# Appendix: Iron segregation between a p⁺ region and lightly doped silicon

The segregation coefficient is the ratio of total dissolved iron concentrations in two boron-doped regions of one crystal at equilibrium. Region 1 is the heavily doped side: a p⁺ substrate or a boron-diffused layer. Region 2 is the lightly doped side: an epitaxial layer or the wafer body. The derivation counts the states of an iron atom, fixes the Fermi level by charge neutrality, and takes the ratio.

## Premises and conventions

1. The crystal is at a uniform temperature $T$. Iron atoms and electrons have exchanged between the regions until equilibrium, so the chemical potential $\mu$ of a neutral iron atom and the Fermi level $E_F$ are uniform.
2. Dissolved iron takes three forms: neutral interstitial Fe$^0$, singly positive interstitial Fe$^+$, and a neutral pair FeB, which is Fe$^+$ on an interstitial site next to B$^-$. Precipitates and other complexes are absent.
3. Iron is dilute: it occupies a small fraction of the interstitial sites, it pairs with a small fraction of the boron, and its charge is small compared with that of the carriers.
4. Boron is the sole dopant and is fully ionised, with concentration $N_A$. Each boron atom has $z$ neighbouring interstitial sites, no two boron atoms share such a site, and $zN_A\ll N_s$, where $N_s$ is the concentration of interstitial sites.
5. The site free energy of Fe$^0$, the position of the donor level above the valence band edge, the pair binding free energy, the effective density of states $N_V$ and the intrinsic concentration $n_i$ are the same in both regions.
6. Both regions are electrically neutral, and carriers obey Boltzmann statistics.

Electron energies increase upwards. The symbol $k$ is Boltzmann's constant, $q$ is the elementary charge, and square brackets denote concentrations.

## Step 1: neutral iron

Let $\varepsilon_0$ be the free energy of Fe$^0$ on a site, without its electronic degeneracy $Z_0$. For dilute occupation, each site holds Fe$^0$ with probability $Z_0e^{(\mu-\varepsilon_0)/kT}$, so

$$[\mathrm{Fe}^0]=N_sZ_0\,e^{(\mu-\varepsilon_0)/kT}.$$

Every factor on the right is the same in both regions, by premises 1 and 5. Hence

$$[\mathrm{Fe}^0]_1=[\mathrm{Fe}^0]_2 .$$

The electrostatic potential difference between the regions does not enter, because a neutral atom does no electrostatic work in crossing it.

## Step 2: ionised iron

Fe$^+$ is an iron atom that has given one electron to the reservoir at $E_F$. Its Gibbs factor therefore contains $\mu-E_F$ in place of $\mu$. With site free energy $\varepsilon_+$ and degeneracy $Z_+$,

$$[\mathrm{Fe}^+]=N_sZ_+\,e^{(\mu-E_F-\varepsilon_+)/kT}.$$

The term $zN_A$ has been dropped beside $N_s$ in the number of sites away from boron, by premise 4. Define the donor level and the donor degeneracy factor by

$$E_D=\varepsilon_0-\varepsilon_+,\qquad g=\frac{Z_0}{Z_+}.$$

Division by the result of Step 1 gives

$$\frac{[\mathrm{Fe}^+]}{[\mathrm{Fe}^0]}=\frac1g\,e^{(E_D-E_F)/kT}.$$

The factor $g$ stands in the denominator because it counts the states of the neutral donor relative to those of the ionised donor. A lower Fermi level raises the ionised share.

## Step 3: iron–boron pairs

There are $zN_A$ sites per unit volume next to a boron ion. Let $E_b$ be the binding free energy, positive for attraction, with any change of internal degeneracy included. Moving Fe$^+$ to such a site exchanges no electron with the reservoir, so the Gibbs factor changes by $e^{E_b/kT}$ alone:

$$[\mathrm{FeB}]=zN_AZ_+\,e^{(\mu-E_F-\varepsilon_++E_b)/kT}.$$

Division by $[\mathrm{Fe}^+]$ yields the mass-action law

$$[\mathrm{FeB}]=K N_A[\mathrm{Fe}^+],\qquad K=\frac{z}{N_s}\,e^{E_b/kT}.$$

The pairing constant $K$ has the dimension of volume. The total boron concentration may stand for the unpaired concentration because, by premise 3, few boron atoms are paired.

## Step 4: total iron and its ratio

The total dissolved iron concentration is the sum of the three forms:

$$C=[\mathrm{Fe}^0]+[\mathrm{Fe}^+]+[\mathrm{FeB}]=[\mathrm{Fe}^0]\,F,$$

$$F=1+\frac1g\,e^{(E_D-E_F)/kT}\,(1+KN_A).$$

Since $[\mathrm{Fe}^0]$ is equal on both sides, it cancels in the ratio:

$$\boxed{S=\frac{C_1}{C_2}=\frac{F_1}{F_2}}$$

In each region, $E_D-E_F$ is evaluated with the local donor level. The Fermi level is uniform, whereas $E_D$ shifts with the band edges.

## Step 5: Fermi level from neutrality

Let $p$ and $n$ be the hole and electron concentrations. Neutrality and the Boltzmann mass-action law read

$$p=N_A+n,\qquad pn=n_i^2 .$$

Eliminating $n$ gives $p^2-N_Ap-n_i^2=0$, whose positive root is

$$p=\frac{N_A}{2}+\sqrt{\frac{N_A^2}{4}+n_i^2}.$$

With $E_V$ the valence band edge, $p=N_Ve^{(E_V-E_F)/kT}$. Writing $\Delta=E_D-E_V$, one finds

$$e^{(E_D-E_F)/kT}=e^{\Delta/kT}e^{(E_V-E_F)/kT}=\frac{p}{N_V}e^{\Delta/kT}.$$

The segregation coefficient then takes the explicit form

$$S=\frac{1+A\,p_1(1+KN_{A1})}{1+A\,p_2(1+KN_{A2})},\qquad A=\frac{e^{\Delta/kT}}{gN_V}.$$

## Step 6: electrostatic check

From Step 2 and Step 5, the ratio of isolated ionised iron is

$$\frac{[\mathrm{Fe}^+]_1}{[\mathrm{Fe}^+]_2}=\frac{p_1}{p_2}.$$

The same ratio follows from electrostatics. With $E_F$ uniform, the hole concentrations require $E_{V1}-E_{V2}=kT\ln(p_1/p_2)$. A higher electron band edge means a lower electrostatic potential $\phi$, so

$$q(\phi_2-\phi_1)=kT\ln\frac{p_1}{p_2}.$$

The energy of a singly positive ion is lower in region 1 by this amount, and its Boltzmann factor is $p_1/p_2$.

## Step 7: direction and upper bound

Differentiating $p-n_i^2/p=N_A$ gives

$$\frac{dp}{dN_A}=\frac{p}{p+n}>0.$$

Thus $N_{A1}>N_{A2}$ implies $p_1>p_2$. Let $b_j=p_j(1+KN_{Aj})$ for region $j$, so that $b_1>b_2$. Then

$$S=\frac{1+Ab_1}{1+Ab_2},\qquad \frac{\partial S}{\partial A}=\frac{b_1-b_2}{(1+Ab_2)^2}>0.$$

As $A$ runs from zero to infinity, $S$ rises from 1 to $b_1/b_2$. For finite positive $A$,

$$1<S<\frac{p_1(1+KN_{A1})}{p_2(1+KN_{A2})}.$$

The upper bound contains neither the donor level nor its degeneracy factor.

Pairing also increases the segregation. At fixed $A$,

$$\frac{\partial\ln S}{\partial K}=\frac{N_{A1}}{1/(Ap_1)+1+KN_{A1}}-\frac{N_{A2}}{1/(Ap_2)+1+KN_{A2}}>0,$$

because $N_A/[1/(Ap)+1+KN_A]$ increases with both $N_A$ and $p$.

## Step 8: iron left in the wafer body

Let a uniformly doped layer of thickness $d$ lie within a wafer of total thickness $W$. The boundary is taken as abrupt, and the total iron in the wafer is conserved. If $\bar C$ is the mean iron concentration through the thickness,

$$\bar C W=C_2(W-d)+SC_2d,$$

and therefore

$$\frac{C_2}{\bar C}=\frac{1}{1+(S-1)d/W}.$$

The coefficient $S$ compares concentrations, whereas the depletion of the wafer body depends on the product $(S-1)d/W$.

## Numerical illustration: a boron-diffused back layer

Consider a wafer with $N_{A2}=$ 10¹⁶ cm⁻³ at 700 °C, or 973.15 K. The diffused back layer is represented by a uniform layer with an assumed $N_{A1}=$ 2 × 10¹⁹ cm⁻³. The other parameters are assumed values of a model crystal:

| Assumed parameter | Value |
|---|---|
| Intrinsic concentration $n_i$ | 10¹⁸ cm⁻³ |
| Valence-band density of states $N_V$ | 2 × 10²⁰ cm⁻³ |
| Donor level $\Delta=E_D-E_V$ | 0.4 eV |
| Donor degeneracy factor $g$ | 2 |
| Interstitial site concentration $N_s$ | 5 × 10²² cm⁻³ |
| Sites next to each boron atom $z$ | 4 |
| Pair binding free energy $E_b$ | 0.5 eV |
| Wafer thickness $W$ | 700 µm |
| Back-layer thickness $d$ | 2 µm |

The pairing constant is $K=$ 3.11 × 10⁻²⁰ cm³. In the back layer, $zN_{A1}/N_s$ is 0.16 %, the ratio that premise 4 takes as small. The formulas of Steps 2 to 5 give:

| Quantity | Back layer | Wafer body |
|---|---|---|
| $p$ (cm⁻³) | 2.00 × 10¹⁹ | 1.01 × 10¹⁸ |
| $E_F-E_V$ (eV) | 0.193 | 0.444 |
| $[\mathrm{Fe}^+]/[\mathrm{Fe}^0]$ | 5.91 | 0.296 |
| $KN_A$ | 0.622 | 3.11 × 10⁻⁴ |
| $F$ | 10.6 | 1.30 |

The hole concentration in the wafer body exceeds $n_i$ by 0.50 %. Its Fermi level is therefore set mainly by intrinsic carriers, and using $p_2=N_{A2}$ would be incorrect at this temperature.

The statistical premise can be tested within the same model. For a parabolic valence band, replace the hole relation by $p=N_V\mathcal F_{1/2}(\eta)$, with $\eta=(E_V-E_F)/kT$ and

$$\mathcal F_{1/2}(\eta)=\frac{2}{\sqrt\pi}\int_0^\infty\frac{\sqrt t\,dt}{1+e^{t-\eta}}.$$

Electrons retain Boltzmann statistics, so $n=(n_i^2/N_V)e^{-\eta}$. Solving $p=N_A+n$ in each region and inserting $e^{(E_D-E_F)/kT}=e^{\Delta/kT+\eta}$ into $F$ gives $S=$ 8.43. The Boltzmann formula gives 8.16, a value lower by 3.1 %.

Without pairing, $K=0$, the Boltzmann coefficient would be 5.33. The upper bound from Step 7 is 32.3. For the assumed thicknesses, the wafer body retains a concentration equal to 98.0 % of the mean iron concentration.

With pairing, the Boltzmann coefficient rises more steeply with the back-layer doping $N_{A1}$ than without it, and it stays below the upper bound from Step 7. The three curves are plotted for 700 °C and $N_{A2}=$ 10¹⁶ cm⁻³, with the other model parameters held at their values in the table. All three stay close to 1 while $N_{A1}$ is well below $n_i$, and the two coefficients separate clearly only at high doping, where $KN_{A1}$ is no longer small compared with 1.

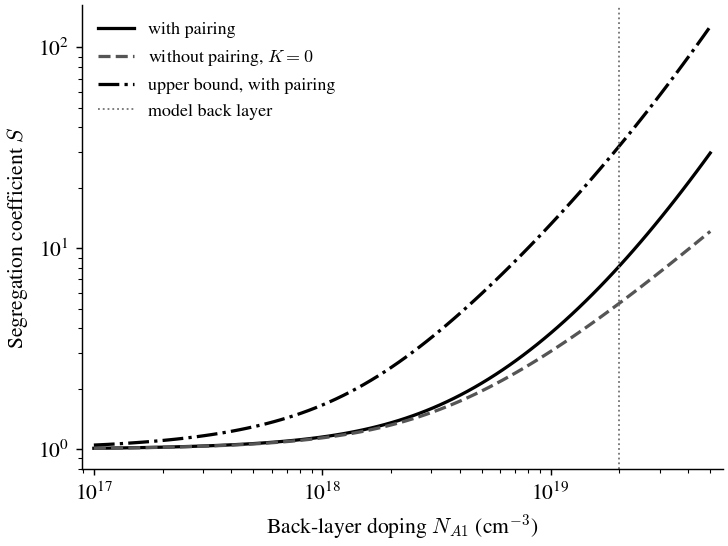

The segregation coefficient of the model back layer relative to the wafer body, under the stated Boltzmann premises, is

$S=F_1/F_2=$ **8.16**.